# Precision limits of a two-qubit swap engine

## The bound

Let $\Sigma$ be the entropy produced in one run of a process, in units of $k_B$, and $Q$ an exchanged quantity with nonzero mean and finite variance. The premise is the exchange fluctuation theorem, with the same distribution on both sides:

$$P(\Sigma,Q)=e^{\Sigma}P(-\Sigma,-Q).$$

Rescaling $Q$ preserves this premise and the noise-to-signal ratio $\epsilon^2=\mathrm{Var}(Q)/\langle Q\rangle^2$. The lowest $\epsilon^2$ at given $\sigma=\langle\Sigma\rangle$ therefore contains no energy scale.

Pairing each outcome with its reverse gives $\langle Q\rangle=\langle Q\tanh(\Sigma/2)\rangle$ and $\sigma/2=\langle v\tanh v\rangle$, where $v=|\Sigma|/2$. The Cauchy–Schwarz inequality then yields $\langle Q\rangle^2\le\langle Q^2\rangle\langle\tanh^2v\rangle$.

As a function of $v\tanh v$, $\tanh^2v$ has the decreasing slope $2/(\cosh^2v+v\coth v)$, so it is concave. Jensen's inequality gives $\langle\tanh^2v\rangle\le\tanh^2y$, where $y\tanh y=\sigma/2$ and $y>0$. With $g$ the inverse of $x\tanh x$,

$$\epsilon^2\ge B(\sigma)=\operatorname{csch}^2y,\qquad y=g(\sigma/2).$$

The two outcomes $(\Sigma,Q)=\pm(2y,q)$, with probabilities $e^{\pm y}/(2\cosh y)$, reach equality. No tighter bound in terms of $\sigma$ alone exists.

## Small and large dissipation

**Small $\sigma$.** Inverting the series of $y\tanh y$ gives $y^2=\sigma/2+\sigma^2/12+\sigma^3/90+\dots$ Inserting this into $\operatorname{csch}^2y=y^{-2}-1/3+y^2/15+\dots$ gives

$$B=\frac2\sigma-\frac23+\frac{2\sigma}{45}+O(\sigma^2).$$

**Large $\sigma$.** Iterating $2y=\sigma\coth y$ gives $2y=\sigma+2\sigma e^{-\sigma}+\dots$, so

$$B=4e^{-\sigma}\left[1-2(\sigma-1)e^{-\sigma}+O(\sigma^2e^{-2\sigma})\right].$$

**Crossover.** The product $\sigma B=4y/\sinh 2y$ falls monotonically from 2 to 0. Defining the crossover by $\sigma B=1$ places it at $\sigma_*$ = 1.73.

**Comparison.** The expression $B_0=2/(e^\sigma-1)$ lies below $B$ when $D=2y\tanh y-\ln\cosh2y$ is positive. Since $D(0)=0$ and $D'=\operatorname{sech}^2y\,(2y-\tanh2y)>0$, $B$ is the tighter bound for every $\sigma>0$. The ratio $B/B_0$ starts as $1+\sigma/6$ and tends to 2 at large $\sigma$.

## The engine

Model two transmons as two-level systems with frequencies $f_H$ = 8 GHz and $f_C$ = 5 GHz. In each cycle they thermalize independently with baths at $T_H$ and $T_C$, and an ideal gate swaps their states.

The frequencies define temperature scales $hf_H/k_B$ = 384 mK and $hf_C/k_B$ = 240 mK. The populations depend on the dimensionless ratios $x_i=hf_i/k_BT_i$, which we combine into a bias and a mean coldness:

$$u=\frac{x_C-x_H}{2},\qquad m=\frac{x_C+x_H}{2}>|u|.$$

A swap moves $n=0,\pm1$ quanta from the hot qubit to the cold one. Take $Q$ as the extracted work, $nh(f_H-f_C)$, with a step of 0.0124 meV. Summing each qubit's energy change divided by $k_BT_i$ gives $\Sigma=2un$. The thermal populations give

$$P(n=\pm1)=\frac{s\,e^{\pm u}}{2\cosh u},\qquad s=\frac{\cosh u}{\cosh u+\cosh m}<\frac12,$$

which satisfies the premise. The mean work is positive for $u>0$, that is, above the stall point $T_H/T_C=f_H/f_C$. From $\langle n\rangle=s\tanh u$ and $\langle n^2\rangle=s$,

$$\sigma=2us\tanh u,\qquad \epsilon^2=\frac{\coth^2u}{s}-1=\frac{1+\cosh m\cosh u}{\sinh^2u}.$$

Hence $\epsilon^2>1$ and $\sigma\epsilon^2=2u\coth u-\sigma$. Expanding these expressions for $u>0$ gives four regimes.

**Near stall ($u\to0$, fixed $m$).** With $s_0=1/(1+\cosh m)$,

$$\sigma\epsilon^2=2+2\left(\tfrac13-s_0\right)u^2+O(u^4),\qquad \frac{\epsilon^2}{B}=1+\frac{1-s_0}{3}u^2+O(u^4).$$

The engine approaches the bound. Its noise drops below $2/\sigma$ when $\cosh m<2$. At stall, this crossover lies at $T_C$ = 182 mK and $T_H$ = 292 mK.

**Both baths hot ($m\to0$).** Because $u<m$, both parameters are small:

$$\epsilon^2=\frac{2}{u^2}\left[1+\frac{m^2}{4}-\frac{u^2}{12}+O(m^4)\right].$$

**Both baths cold ($m\to\infty$, fixed $u$).** Transfers become rare, $\sigma\to0$, and the relative noise grows exponentially:

$$\epsilon^2=\frac{e^m\cosh u}{2\sinh^2u}\left[1+\frac{2e^{-m}}{\cosh u}+e^{-2m}\right].$$

Its ratio to the bound stays finite: $\epsilon^2/B=u\coth u+\sigma\left(\tfrac13u\coth u-\tfrac12\right)+O(\sigma^2)$.

**Large bias ($u\to\infty$, fixed $x_H$).** Substituting $m=x_H+u$ gives

$$\epsilon^2=e^{x_H}\left[1+(1+e^{-x_H})(3+e^{-x_H})e^{-2u}+O(e^{-4u})\right].$$

The noise reaches a floor set by the hot qubit, while $\sigma$ grows as $2u/(1+e^{x_H})$ and $B$ vanishes. For an assumed $T_H$ = 300 mK, the first correction equals the leading term at $T_C$ = 88.5 mK, which marks the crossover to the floor.

The engine's noise levels off at $e^{x_H}$ = 3.60 as the cold bath is cooled, while the bounds $B$ and $B_0$, evaluated at the engine's own $\sigma$, keep falling. The plot shows all three against $T_C$ at fixed $T_H$ = 300 mK, $f_H$ = 8 GHz and $f_C$ = 5 GHz. Toward stall at $T_C$ = 187.5 mK the curves merge and rise together, so the engine comes close to the bound only where its noise is large.

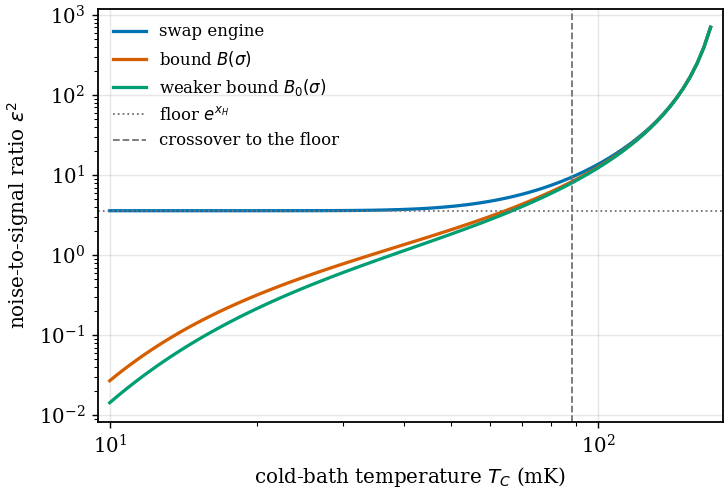

## Numbers for the model

All bath temperatures below are assumed, and the results belong to the two-level model.

| Case | $T_C$ (mK) | $T_H$ (mK) | $u$ | $m$ | $\sigma$ | $\epsilon^2$ | $\epsilon^2/B$ | $B/B_0$ |
|---|---|---|---|---|---|---|---|---|
| 1 | 300 | 600 | 0.0800 | 0.720 | 0.00563 | 355 | 1.0012 | 1.0009 |
| 2 | 50 | 100 | 0.480 | 4.32 | 0.0124 | 173 | 1.074 | 1.002 |
| 3 | 50 | 300 | 1.76 | 3.04 | 0.737 | 4.07 | 1.95 | 1.13 |
| 4 | 10 | 300 | 11.4 | 12.6 | 4.94 | 3.60 | 133 | 1.88 |

Case 1 has $\sigma\epsilon^2$ = 1.9986, below 2 but above $\sigma B$ = 1.9962. Case 2 lies near the cold limit $u\coth u$ = 1.076 for $\epsilon^2/B$. Case 4 sits on the floor $e^{x_H}$ = 3.60: compared with case 3, it produces 6.71 times the entropy and lowers $\epsilon^2$ by 12 percent.

## Scaling with cycle count

Over $N$ independent cycles, the total work has noise-to-signal ratio $\epsilon^2/N$ and the mean entropy production is $N\sigma$. Bounding each cycle gives $B(\sigma)/N$, while bounding the whole run gives $B(N\sigma)$. Because $\sigma B$ decreases, the per-cycle bound is the stronger for $N>1$.

The whole-run bound crosses over to exponential decay near $N=\sigma_*/\sigma$, about 140 cycles in case 2. For a relative standard deviation of 1 percent in total work, that case needs 1.73 × 10⁶ cycles. Any process of independent cycles that obeys the premise with the same $\sigma$ needs at least 1.61 × 10⁶.